# The Lévêque ceiling on reactant-limited polishing

**Premises.** Work in the frame of the wafer, whose surface is the plane $y=0$. A copper strip occupies $0<x<L$ and is uniform in the third direction; the surface around it is inert. A flat, impermeable pad at $y=h$ slides along $+x$ at speed $U$. The slurry is a Newtonian liquid in plane Couette flow without slip, so its velocity is $Gy$, with shear rate $G=U/h$.

A dilute reactant of constant diffusivity $D$ reaches $x=0$ at concentration $C_0$. It is consumed at the copper and does not react in the liquid. Diffusion along $x$ is omitted. In a steady state its concentration $c$ obeys

$$Gy\,\partial_x c=D\,\partial_y^2c. \tag{1}$$

The flux into the copper is $j=D\,\partial_yc$ at $y=0$, and $J$ is its mean over the strip. "Instantaneous reaction" means $c=0$ on the copper.

## Problem 1. Where the cube root comes from

*Solve (1) for instantaneous reaction when the shear flow fills the half-space $y>0$ and $c\to C_0$ far from the wall.*

**Solution.** Try $c=C_0f(\eta)$ with $\eta=y/\delta(x)$. Then $\partial_xc=-C_0\eta f'\delta'/\delta$ and $\partial_y^2c=C_0f''/\delta^2$, so

$$f''+\frac{G\delta^2\delta'}{D}\,\eta^2f'=0.$$

The coefficient must be independent of $x$. Choosing it equal to 3 fixes the scale of $\delta$ and gives $f'\propto e^{-\eta^3}$. Write $\gamma=\Gamma(1/3)$, so that $\int_0^\infty e^{-s^3}ds=\gamma/3$. With $\delta(0)=0$, $f(0)=0$ and $f(\infty)=1$,

$$\delta=\left(\frac{9Dx}{G}\right)^{1/3},\qquad f(\eta)=\frac3\gamma\int_0^\eta e^{-s^3}ds. \tag{2}$$

Call this solution $c_\infty$. It meets the inlet condition because $\eta\to\infty$ as $x\to0$ at fixed $y>0$.

*On the exponent.* Equation (2) says $\delta^2/D=9x/(G\delta)$. The diffusion time across the layer supplies two powers of $\delta$, and the speed $G\delta$ at which the layer travels supplies the third.

*On the omitted term.* Put $\delta_L=\delta(L)$, $X=x/L$ and $Y=y/\delta_L$. With streamwise diffusion restored, (1) reads $9Y\partial_Xc=\partial_Y^2c+(\delta_L/L)^2\partial_X^2c$. The premise therefore drops a term with coefficient $(\delta_L/L)^2$.

## Problem 2. Where the prefactor comes from

*Find the mean flux $J_L$ of this solution, and recover it from the reactant missing at the outlet.*

**Solution.** From (2), $j=3DC_0/(\gamma\delta)$, which varies as $x^{-1/3}$. Its mean is $3/2$ times its value at $x=L$:

$$J_L=\frac{9DC_0}{2\gamma\delta_L}=A\,C_0\left(\frac{D^2G}{L}\right)^{1/3},\qquad A=\frac{3^{4/3}}{2\gamma}. \tag{3}$$

This is the Lévêque flux, with $A$ = 0.8075.

Integrating (1) across the liquid and along the strip gives the balance

$$LJ=\int Gy\,[C_0-c(L,y)]\,dy, \tag{4}$$

valid in the half-space and in the gap, since no reactant crosses the upper boundary. For any $H\ge0$, integration by parts gives

$$\int_H^\infty\eta\,(1-f)\,d\eta=\frac{e^{-H^3}}{2\gamma}-\frac{H^2}{2}\,[1-f(H)]. \tag{5}$$

At $H=0$, (4) and (5) yield

$$LJ_L=\frac{GC_0\delta_L^2}{2\gamma}, \tag{6}$$

which is (3) again, because $G\delta_L^3=9DL$.

## Problem 3. Why it is a ceiling

*Show that $J\le J_L$ in a gap of any height and for any surface kinetics.*

**Solution.** First establish a comparison rule. Let $\phi$ solve (1), with $\phi\ge0$ at the inlet and on the copper, and $\partial_y\phi\ge0$ at the pad. Multiply (1) by $m=\min(\phi,0)$ and integrate across the gap:

$$\frac{d}{dx}\int_0^h\frac{Gy\,m^2}{2}\,dy=D\,[m\,\partial_y\phi]_{y=h}-D\int_0^h(\partial_ym)^2dy\le0.$$

The non-negative integral on the left starts at zero and cannot grow. Hence $m=0$, and $\phi\ge0$ throughout.

Let $c_h$ and $J_h$ belong to instantaneous reaction in the gap. The rule, applied to $c_h$ and to $C_0-c_h$, gives $0\le c_h\le C_0$. Now use it twice more.

*The pad lowers the flux.* Take $\phi=c_\infty-c_h$. At the pad $\partial_yc_h=0$ and $\partial_yc_\infty>0$, so $c_h\le c_\infty$. Both vanish on the copper, so $c_h$ cannot have the steeper wall gradient: $J_h\le J_L$.

*Finite kinetics lowers it further.* Whatever passivation and abrasion do, they leave $c\ge0$ on the copper. The rule for $\phi=c-c_h$ gives $c\ge c_h$. At least as much reactant then leaves at the outlet, and (4) gives

$$J\le J_h\le J_L. \tag{7}$$

*On the word "mean".* The bound concerns the strip as a whole. In the half-space, copper that is inert up to $x_0$ and reacts instantaneously beyond it receives a local flux proportional to $(x-x_0)^{-1/3}$, which exceeds the local flux of Problem 2 at the same $x$.

## Problem 4. How thin a layer suffices

*With $H=h/\delta_L$, bound $J_h/J_L$ from both sides.*

**Solution.** Since $c_h\le c_\infty$, the balance (4) gives

$$LJ_h\ge GC_0\delta_L^2\int_0^H\eta\,(1-f)\,d\eta.$$

By (5) the integral is at least $(1-e^{-H^3})/(2\gamma)$. In the other direction, $c_h\ge0$ in (4) gives $LJ_h\le GC_0h^2/2$, the whole inflow of reactant. Dividing both by (6),

$$1-e^{-H^3}\le\frac{J_h}{J_L}\le\min\left(1,\;\gamma H^2\right),\qquad H^3=\frac{Uh^2}{9DL}. \tag{8}$$

A layer much thinner than the gap is thus sufficient for instantaneous reaction to come close to the ceiling; the inequality (7) holds for any $H$. For $H$ above 1.66, the ratio $J_h/J_L$ is at least 0.99. For $H$ below $\gamma^{-1/2}$ = 0.611, the inflow sets the lower of the two ceilings.

The scaled gap $H$ is the only parameter in the two bounds (8), which are plotted against it; the ratio $J_h/J_L$ lies between the curves. The upper bound follows the inflow limit $\gamma H^2$ up to $H$ = 0.611 and the Lévêque ceiling beyond. The lower bound rises later and closes on that ceiling, so that past $H$ = 1.66 the two leave almost no room for the pad to affect the flux.

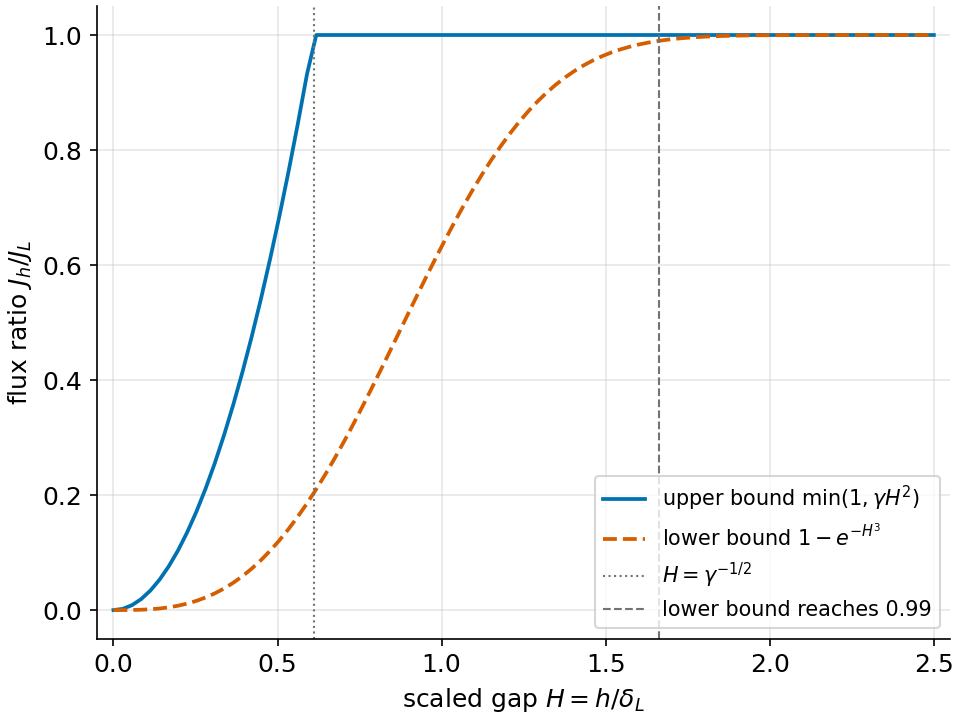

## Problem 5. The grooves move

*Grooves travel with the pad, so a groove edge is no stationary inlet in the wafer frame, and $L$ remains the length of the copper. A land, the flat between two grooves, of width $W>L$ covers the whole strip for a time $T=(W-L)/U$. Assume Couette flow over the strip during this time, with initial and inflow concentrations anywhere between $0$ and $C_0$. Bound the flux $\bar J$ averaged over the strip and over $T$.*

**Solution.** Add $\partial_tc$ to the left of (1). Integrate the identity of Problem 3 over $x$ as well: the outflow of $m^2$ is non-negative, so $\iint m^2\,dx\,dy$ cannot grow in time. The comparison rule survives if $\phi\ge0$ at $t=0$ too.

Two changes can now be made, neither of which reduces the consumption. Making the reaction instantaneous lowers $c$, so no more reactant remains or leaves than before. Raising the initial and inflow concentrations to $C_0$ then raises $c$, and with it the wall gradient.

The resulting field starts at or above the steady $c_h$ and stays so. Its consumption equals the deficit $C_0-c$ carried out plus the deficit stored at time $T$. Therefore

$$LT\bar J\le LTJ_L+C_0\int_0^La(x)\,dx,\qquad C_0a=\int_0^h(C_0-c_h)\,dy.$$

A deficit of given amount, nowhere above $C_0$, has its least first moment when packed against the wall. That moment is $C_0a^2/2$. Using (4), (6) and (7) for a strip of length $x$,

$$\frac{GC_0a^2}{2}\le\int_0^hGy\,(C_0-c_h)\,dy\le\frac{GC_0\delta^2}{2\gamma}.$$

Hence $a\le\delta/\sqrt\gamma$. With $\int_0^L\delta\,dx=3L\delta_L/4$ and (3),

$$\bar J\le J_L\left(1+\frac\tau T\right),\qquad\tau=\frac{\sqrt\gamma\,\delta_L^2}{6D}. \tag{9}$$

Fresh slurry left by a groove adds at most the amount that the steady ceiling delivers in a time $\tau$.

## Problem 6. Dilute peroxide reaching copper between grooves

*Take a model copper strip and slurry with the assumed parameters below. Assume that metal is lost through oxidation by peroxide and by no other route. Can the metal recede at a mean rate of 1000 nm per minute while it lies under a land?*

| Assumed parameter | Value |
|---|---|
| Sliding speed $U$ | 0.5 m/s |
| Gap $h$ | 5 µm |
| Strip length $L$ | 100 µm |
| Land width $W$ | 5 mm |
| Peroxide diffusivity $D$ | 10⁻⁹ m²/s |
| Peroxide concentration $C_0$ | 2 mol/m³ |
| Molar volume of the metal $V_m$ | 7 cm³/mol |
| Metal atoms oxidised per peroxide molecule $n$ | 1 |

**Solution.** The assumed $n$ corresponds to $\mathrm{Cu+H_2O_2+2H^+\to Cu^{2+}+2H_2O}$. The mean recession rate is $R=nV_m\bar J$, so (3) and (9) give

$$R\le nV_m\,A\,C_0\left(\frac{D^2G}{L}\right)^{1/3}\left(1+\frac\tau T\right). \tag{10}$$

The shear rate is 1.00 × 10⁵ s⁻¹, and the layer reaches $\delta_L$ = 2.08 µm. The coefficient of the omitted streamwise diffusion is 4.3 × 10⁻⁴.

The layer is thinner than the gap, with $H$ = 2.40. By (8), steady instantaneous reaction falls short of $J_L$ by a fraction of at most 9.3 × 10⁻⁷.

Equation (3) gives $J_L$ = 0.00162 mol/(m² s), so the steady ceiling $nV_mJ_L$ is 678 nm/min. Doubling $U$ at fixed $h$ would multiply it by $2^{1/3}$.

The land covers the strip for $T$ = 9.80 ms, and $\tau$ = 1.18 ms. The allowance for the grooves is a factor of 1.12, which brings the model's ceiling to **760 nm/min**.

The requested rate lies above this and cannot be reached. Load and abrasive content do not appear in (10), so at fixed $U$, $h$ and $D$ no change in them removes the obstacle. The ceiling is proportional to $nC_0$: with the other parameters unchanged, a necessary condition for the requested rate is a peroxide concentration of at least 2.63 mol/m³.